FUNCTIONAL DERIVATIVES OF LOCAL AND HARTREE-TYPE FUNCTIONALS

Conventions

Hartree atomic units: ħ = mₑ = e = 4πε₀ = 1. Lengths are in bohr, energies in hartree (1 Eh = 27.211 eV). A potential is the potential energy of one electron, so repulsion counts positive.

The electron number density n(r) is continuous, positive and bounded, and it decays fast enough for all integrals to converge. Integrals over d³r cover all space. The symbols r and r′ are position vectors; in spherically symmetric formulas they are the radii. A prime on f or ε is a derivative with respect to n.

A variation η(r) is a continuous function that vanishes outside a bounded region. Then n + λη stays positive for small |λ|. The functional derivative v(r) = δF/δn(r) and the symmetric kernel K(r,r′) = δ²F/δn(r)δn(r′) of a functional F[n] are defined by

dF[n + λη]/dλ = ∫ v(r) η(r) d³r,   (1)

d²F[n + λη]/dλ² = ∬ K(r,r′) η(r) η(r′) d³r d³r′,   (2)

at λ = 0 and for every η. By the fundamental lemma of the calculus of variations, (1) fixes a continuous v uniquely. Restricting the variations to ∫ η d³r = 0 would leave an additive constant in v free; no such restriction is made.

Problem 1. Local functionals

Let F[n] = ∫ f(n(r)) d³r, with f twice continuously differentiable for n > 0. Find v and K. Specialise to f = C nᵖ with constants C and p.

Solution. The integrand depends on λ in a bounded region, where its λ-derivatives are continuous. Differentiate under the integral and set λ = 0:

dF/dλ = ∫ f′(n) η d³r,   d²F/dλ² = ∫ f″(n) η² d³r.

The first expression has the form (1). To bring the second to the form (2), write one factor η(r) as ∫ δ(r − r′) η(r′) d³r′. Hence

v(r) = f′(n(r)),   K(r,r′) = f″(n(r)) δ(r − r′).   (3)

A change of density at r′ therefore leaves v unchanged at every other point. For the power law,

v = pC nᵖ⁻¹,   K = p(p − 1)C nᵖ⁻² δ(r − r′),   ∫ n v d³r = pF.   (4)

Problem 2. Thomas–Fermi kinetic energy

Find the kinetic energy per volume t(n) of a uniform, spin-unpolarised gas of non-interacting electrons in its ground state. Define T_TF[n] = ∫ t(n(r)) d³r and differentiate it.

Solution. Plane waves are filled up to the Fermi wave number k_F, with two electrons in each. Integrating over the sphere k < k_F,

n = 2 ∫ d³k/(2π)³ = k_F³/(3π²),

t = 2 ∫ (k²/2) d³k/(2π)³ = k_F⁵/(10π²) = (3/10) k_F² n.

Eliminate k_F = (3π²n)^(1/3):

t = C_F n^(5/3),   C_F = (3/10)(3π²)^(2/3) = 2.871.

Apply (4) with p = 5/3, and let k_F now stand for the local value (3π²n(r))^(1/3):

v_TF = (1/2)(3π²n)^(2/3) = k_F²/2,   K_TF = (π²/k_F) δ(r − r′).   (5)

The coefficient of the delta function is dv_TF/dn = k_F²/(3n) = π²/k_F. The potential equals the kinetic energy of an electron at the local Fermi surface, which is 5/3 of the mean kinetic energy per electron.

Problem 3. Dirac exchange

The Fock exchange energy of a Slater determinant is

E_Fock = −(1/2) Σ_σ ∬ |γ_σ(r,r′)|²/|r − r′| d³r d³r′,   (6)

where γ_σ(r,r′) = Σᵢ φᵢ(r) φᵢ*(r′) runs over the occupied orbitals of spin σ.

(a) Evaluate it per volume for the gas of Problem 2. Differentiate the local functional E_x[n] built from the result.

(b) Repeat for a fully spin-polarised gas, for both exchange and kinetic energy.

Solution. (a) Put s = |r − r′| and x = k_F s. Integration over the Fermi sphere gives, for either spin,

γ_σ = (1/(2π²s)) ∫₀^k_F k sin(ks) dk = (3n/2) j₁(x)/x.

The spherical Bessel functions are j₀ = (sin x)/x and j₁ = (sin x − x cos x)/x². The two spins cancel the factor 1/2 in (6), so the energy per volume is

e_x = −∫₀^∞ (γ_σ²/s) 4πs² ds = −(9πn²/k_F²) ∫₀^∞ (j₁²/x) dx.

From dj₀/dx = −j₁ and dj₁/dx = j₀ − 2j₁/x follows d(j₀² + j₁²)/dx = −4j₁²/x. The sum j₀² + j₁² falls from 1 at the origin to 0 at infinity, so the last integral is 1/4. With n = k_F³/(3π²),

e_x = −(3k_F/(4π)) n = −C_x n^(4/3),   C_x = (3/4)(3/π)^(1/3) = 0.7386.

Define E_x[n] = ∫ e_x(n(r)) d³r. Equation (4) with p = 4/3 gives

v_x = −(3n/π)^(1/3) = −k_F/π,   K_x = −(π/k_F²) δ(r − r′).   (7)

(b) Both energies are sums over separate spin channels. The energies per electron, 3k_F²/10 and −3k_F/(4π), thus hold for a single filled channel too. With all electrons in that channel, n = k_F³/(6π²), so k_F is larger by 2^(1/3) at the same n. Mark the fully polarised forms by ↑:

T_TF↑ = 2^(2/3) T_TF,   E_x↑ = 2^(1/3) E_x.

Potentials and kernels carry the same factors. In particular,

v_TF↑ = (1/2)(6π²n)^(2/3),   v_x↑ = −(6n/π)^(1/3).   (8)

Problem 4. Local density approximation

Let E_xc[n] = ∫ n ε(n) d³r, where ε(n) is a twice continuously differentiable exchange-correlation energy per electron of the uniform gas.

(a) Find v_xc and K_xc. Express v_xc through the radius r_s = (3/(4πn))^(1/3).

(b) Apply the result to exchange, and to a model correlation energy ε_c = −a/(r_s + b) with the assumed parameters a = 0.4 and b = 8 in atomic units. Evaluate the model at r_s = 2.

Solution. (a) Put f = nε in (3):

v_xc = ε + n dε/dn,   K_xc = (2ε′ + nε″) δ(r − r′).   (9)

Since r_s ∝ n^(−1/3), the chain rule gives n d/dn = −(r_s/3) d/dr_s, and

v_xc = ε − (r_s/3) dε/dr_s.

(b) For exchange, ε_x = −3k_F/(4π) ∝ n^(1/3). Then n dε_x/dn = ε_x/3 and v_x = (4/3)ε_x = −k_F/π, in agreement with (7).

For the model, dε_c/dr_s = a/(r_s + b)², so

v_c = −a(b + 4r_s/3)/(r_s + b)²,   v_c/ε_c = 1 + r_s/(3(r_s + b)).

The ratio rises from 1 at high density to 4/3 at low density. At r_s = 2 the model gives ε_c = −0.0400 Eh and v_c = −0.0427 Eh.

Problem 5. Hartree energy

The electrostatic energy of the density with itself is

E_H[n] = (1/2) ∬ n(r) n(r′)/|r − r′| d³r d³r′.

(a) Find v_H and K_H.

(b) Reduce v_H to radial integrals for a spherical density.

Solution. (a) Insert n + λη and multiply out. The two terms linear in λ are equal, because 1/|r − r′| is symmetric under exchange of r and r′. They cancel the factor 1/2:

E_H[n + λη] = E_H[n] + λ ∬ η(r) n(r′)/|r − r′| d³r d³r′ + (λ²/2) ∬ η(r) η(r′)/|r − r′| d³r d³r′.

Compare with (1) and (2):

v_H(r) = ∫ n(r′)/|r − r′| d³r′,   K_H(r,r′) = 1/|r − r′|.   (10)

The kernel is independent of n, so the expansion ends at second order. Unlike the kernel (3), it couples distinct points. Multiplying v_H by n and integrating gives

∫ n v_H d³r = 2E_H.   (11)

(b) Let μ be the cosine of the angle between the two position vectors. The angular average of the kernel is

(1/2) ∫₋₁¹ (r² + r′² − 2rr′μ)^(−1/2) dμ = (r + r′ − |r − r′|)/(2rr′) = 1/max(r, r′),

where r and r′ are radii. Split the radial integral at r′ = r:

v_H(r) = Q(r)/r + 4π ∫ᵣ^∞ n(r′) r′ dr′,   Q(r) = 4π ∫₀ʳ n(r′) r′² dr′.   (12)

Q(r) is the number of electrons within radius r. On differentiation the two terms from the integration limits cancel, leaving dv_H/dr = −Q/r². A second differentiation gives Poisson's equation, ∇²v_H = −4πn.

Problem 6. Hartree potential of the hydrogen 1s density

For a fixed point nucleus of unit charge the 1s density is n(r) = exp(−2r)/π. Find v_H, its limits at small and large r, and E_H.

Solution. Integration by parts gives the two pieces of (12):

Q(r) = 4 ∫₀ʳ r′² exp(−2r′) dr′ = 1 − (1 + 2r + 2r²) exp(−2r),

4 ∫ᵣ^∞ r′ exp(−2r′) dr′ = (1 + 2r) exp(−2r).

In the sum, the coefficient of exp(−2r) is −1/r − 2 − 2r + 1 + 2r. Therefore

v_H(r) = 1/r − (1 + 1/r) exp(−2r).   (13)

Check: ∇²v_H = (1/r) d²(r v_H)/dr² = −4 exp(−2r) = −4πn.

At small r the two 1/r terms cancel, and v_H = 1 − (2/3)r² + O(r³). At large r, r v_H → 1, as for a point charge holding one electron.

The energy needs the lowest of the moments M_m = ∫ n rᵐ v_H d³r. Use ∫₀^∞ rᵐ exp(−βr) dr = m!/βᵐ⁺¹ for β > 0:

M_m = 4[(m + 1)!/2ᵐ⁺² − (m + 2)!/4ᵐ⁺³ − (m + 1)!/4ᵐ⁺²].

Thus M₀ = 5/8, M₁ = 25/32 and M₂ = 21/16. By (11),

E_H = M₀/2 = 5/16 Eh = 8.50 eV.

Problem 7. Testing potentials and kernels on the 1s density

Take the normalised family n_ζ(r) = (ζ³/π) exp(−2ζr), with ζ > 0. Compute the first two ζ-derivatives of the energy at ζ = 1, once directly and once from v and K. Do this (a) for a power-law functional with p > 1 and (b) for E_H.

Solution. At ζ = 1 the derivatives of the density are

η = ∂n_ζ/∂ζ = (3 − 2r) n,   χ = ∂²n_ζ/∂ζ² = (6 − 12r + 4r²) n.

These do not vanish outside a bounded region. For ζ near 1, however, n_ζ, its power p and their ζ-derivatives are bounded by a polynomial times a decaying exponential. Dominated convergence then permits differentiation under the integrals, and the chain rule gives

dF/dζ = ∫ v η d³r,

d²F/dζ² = ∫ v χ d³r + ∬ K(r,r′) η(r) η(r′) d³r d³r′.   (14)

(a) Direct integration gives

F(ζ) = C ∫ n_ζᵖ d³r = C π^(1−p) p⁻³ ζ^(3p−3).   (15)

With F = F(1), the two derivatives are (3p − 3)F and (3p − 3)(3p − 4)F.

For the second route, note that by (4) each integrand in (14) is nᵖ times a polynomial in r. Averages with the weight nᵖ d³r are ⟨r⟩ = 3/(2p) and ⟨r²⟩ = 3/p². Hence

∫ v η d³r = pF ⟨3 − 2r⟩ = (3p − 3)F,

∫ v χ d³r = pF ⟨6 − 12r + 4r²⟩ = 6(p − 1)(p − 2)F/p,

∬ K η η d³r d³r′ = p(p − 1)F ⟨(3 − 2r)²⟩ = 3(p − 1)(3p² − 6p + 4)F/p.

The first line is the direct first derivative. The other two add to 3(p − 1)(3p − 4)F, the direct second derivative. For Thomas–Fermi they are −(4/5)T_TF and (14/5)T_TF, with sum 2T_TF, as T_TF ∝ ζ² requires. For Dirac exchange they are −E_x and +E_x, with sum zero, as E_x ∝ ζ requires.

(b) Rescaling the integration variable in (10) shows that n_ζ has the potential ζ v_H(ζr). Then (11) gives E_H(ζ) = 5ζ/16, with derivatives 5/16 and 0.

From the moments of Problem 6,

∫ v_H η d³r = 3M₀ − 2M₁ = 5/16,

∫ v_H χ d³r = 6M₀ − 12M₁ + 4M₂ = −3/8.

The kernel term needs the potential w produced by η. Since v_H is linear in the density, w is the ζ-derivative of ζ v_H(ζr) at ζ = 1, namely w = (1 + 2r) exp(−2r). So

∬ K_H η η d³r d³r′ = ∫ η w d³r = 4 ∫₀^∞ r² (3 − 2r)(1 + 2r) exp(−4r) dr = 3/8.

The two second-order terms cancel, and both routes agree.

Problem 8. Local potentials and self-interaction in hydrogen

The atom has one electron and is fully spin-polarised.

(a) Evaluate the Thomas–Fermi and Dirac energies and potentials on the 1s density.

(b) Show that Fock exchange cancels the Hartree energy, potential and kernel.

(c) Find what remains of each when Dirac exchange takes its place.

Solution. (a) Equation (15) at ζ = 1 gives

T_TF = (3/5)³ C_F π^(−2/3) = 0.2891 Eh,

E_x = −(3/4)³ C_x π^(−1/3) = −0.2127 Eh.

The polarised values, which apply to the atom, are T_TF↑ = 0.4590 Eh and E_x↑ = −0.2680 Eh. From (8),

v_TF↑ = (1/2)(6π)^(2/3) exp(−4r/3),   v_x↑ = −(6/π²)^(1/3) exp(−2r/3).

(b) The single occupied orbital is φ = √n, so |γ(r,r′)|² = n(r) n(r′). Equation (6) becomes E_Fock = −E_H[n]. Use this expression for variations of any norm, which fixes the additive constant in the potential. By (10) the Fock potential is then −v_H and the kernel is −1/|r − r′|. All three Hartree quantities are cancelled. The sum of nuclear, Hartree and exchange potentials is the bare −1/r.

(c) With Dirac exchange the remaining self-interaction energy is

E_H + E_x↑ = 0.0445 Eh = 1.21 eV,

or 14.2 % of E_H. The remaining potential is Δv = v_H + v_x↑. In the table r is in bohr and the potentials are in Eh.

r    v_TF↑     v_H       v_x↑       Δv
0    3.5414    1.0000    -0.8471    0.1529
1    0.9335    0.7293    -0.4349    0.2944
2    0.2461    0.4725    -0.2233    0.2492
4    0.0171    0.2496    -0.0589    0.1907
6    0.0012    0.1667    -0.0155    0.1511

Its mean over the density follows from (4) and (11):

∫ n Δv d³r = 2E_H + (4/3)E_x↑ = 0.268 Eh.

This is 6.0 times the remaining energy. The two differ because differentiation weights the Hartree term by 2 and the exchange term by 4/3.

For the kernels, take the variation η = (3 − 2r) n. Problem 7 gives

∬ (K_H + K_x↑) η η d³r d³r′ = 3/8 + E_x↑ = 0.107 Eh,

where Fock exchange gives zero.

Finally, add the nuclear potential −1/r to (13) and v_x↑:

−1/r + v_H + v_x↑ = −(1 + 1/r) exp(−2r) − (6/π²)^(1/3) exp(−2r/3).

The Hartree potential cancels the 1/r tail of the nucleus. The local exchange potential follows n^(1/3) and cannot restore it. On the 1s density the total potential therefore decays exponentially with Dirac exchange, while with Fock exchange it is −1/r.

The cancellation of the Hartree potential by exchange is plotted against r for the 1s density. The Fock potential is the mirror image of v_H, whereas the Dirac potential v_x↑ is too shallow at every radius and dies away exponentially. The remainder Δv is therefore repulsive everywhere and joins the 1/r tail of v_H at large r.

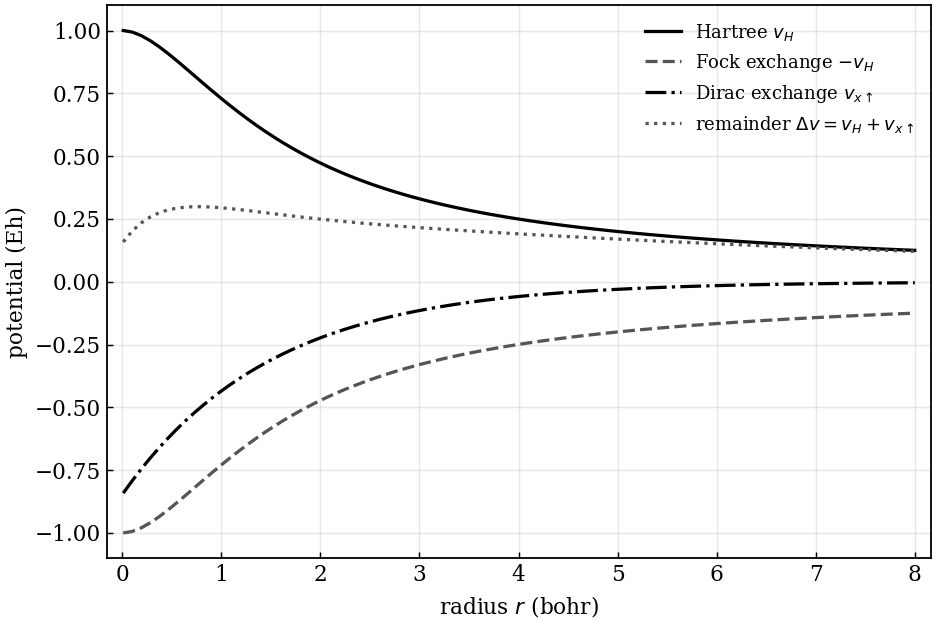

